# Finding an intervalley coupling from the shape of a level

**Problem.** Spinless Dirac electrons on a honeycomb lattice have two valleys, shifted in energy by $+u$ and $-u$. A coupling $g$ connects the valleys on one sublattice only. Take $u,g>0$; the spectrum does not reveal their signs. Find $g$ for curve D, then for A, B and C.

**Model.** With $p=\hbar vq$, where $q$ is the distance from the valley centre and $v$ the Dirac velocity, the linear four-state Hamiltonian gives

$$\big[(E-u)^2-p^2\big]\big[(E+u)^2-p^2\big]=g^2(E^2-u^2).$$

The curves show its lowest positive level for chosen parameters, not for a particular material.

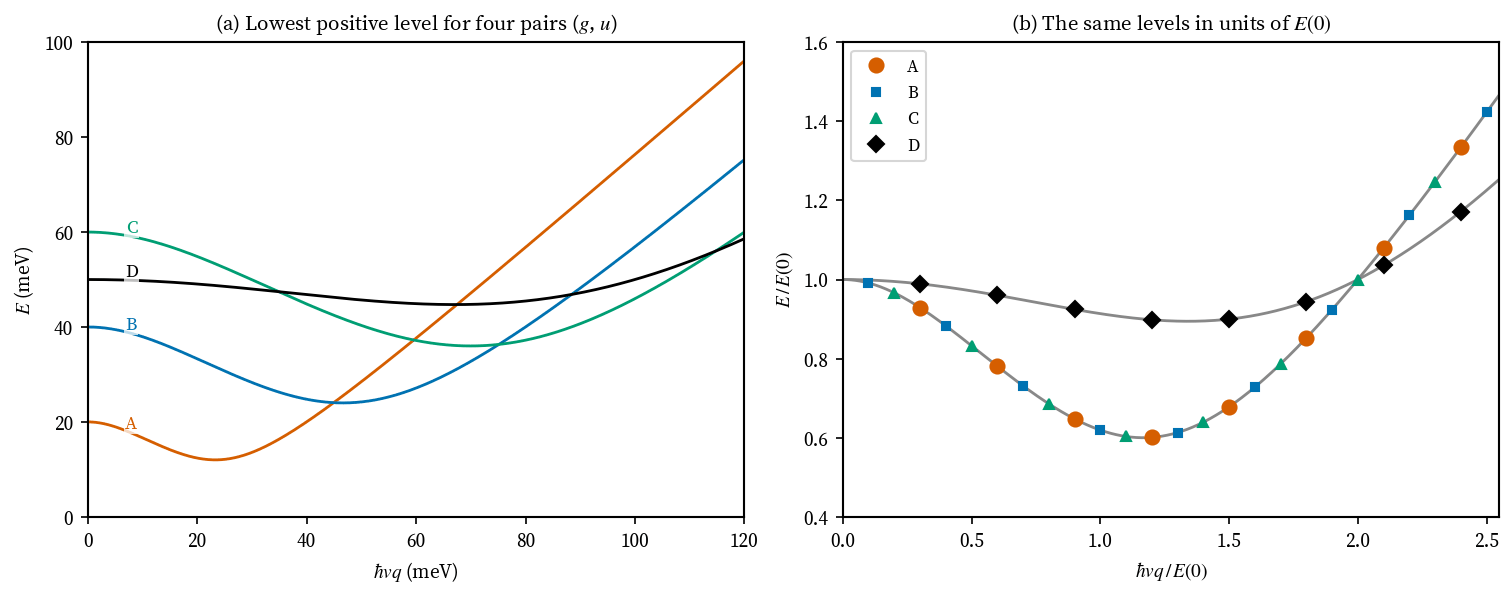

**Step 1: obtain $u$.** At $p=0$ the states on the uncoupled sublattice stay at $\pm u$, so the left-hand intercept in panel (a) is $u$. For D it is 50 meV.

The horizontal axis of panel (a) offers a second reading. Follow D through its dip until it is back at its starting height, at $p=100$ meV. At $E=u$ the right-hand side of the equation vanishes, leaving $p^2(p^2-4u^2)=0$. The return therefore lies at $p=2u$, whatever the value of $g$, and half of 100 meV confirms the intercept. This point checks $u$ but carries no information about the coupling.

**Step 2: use the depth.** Just above the minimum, a given energy occurs at two values of $p$; at the minimum they merge. Treating the equation as a quadratic in $p^2$, the condition for a double root is

$$4u^2E_{\min}^2=g^2(u^2-E_{\min}^2),\qquad p_{\min}^2=u^2+E_{\min}^2.$$

With $r=E_{\min}/E(0)$, this becomes

$$\frac gu=\frac{2r}{\sqrt{1-r^2}}.$$

For D, panel (b) gives $r\approx0.895$. Hence $g/u\approx1.79/0.446\approx4.0$, and $g\approx200$ meV.

**Step 3: check the position.** The second condition predicts $p_{\min}/u=\sqrt{1+0.895^2}\approx1.34$. Look for the bottom of the diamond-marked curve: it lies there, between two diamonds.

**Step 4: treat A, B and C together.** Their markers share one curve in panel (b), so they share one ratio $g/u$. Read the depth of that curve and insert it in the formula: the result is $g/u=3/2$. Multiplying by each intercept in panel (a) gives the three couplings; for C, $g=90$ meV.

**Precision.** Differentiating the formula gives

$$\delta(g/u)=\frac{2\,\delta r}{(1-r^2)^{3/2}}.$$

A reading error of 0.005 in $r$ changes $g/u$ by about 0.11 for D, but only 0.02 for the other three. The strongest coupling leaves the shallowest dip: as $g$ grows, $E_{\min}$ saturates at $u$, and the depth becomes a poor measure of $g$.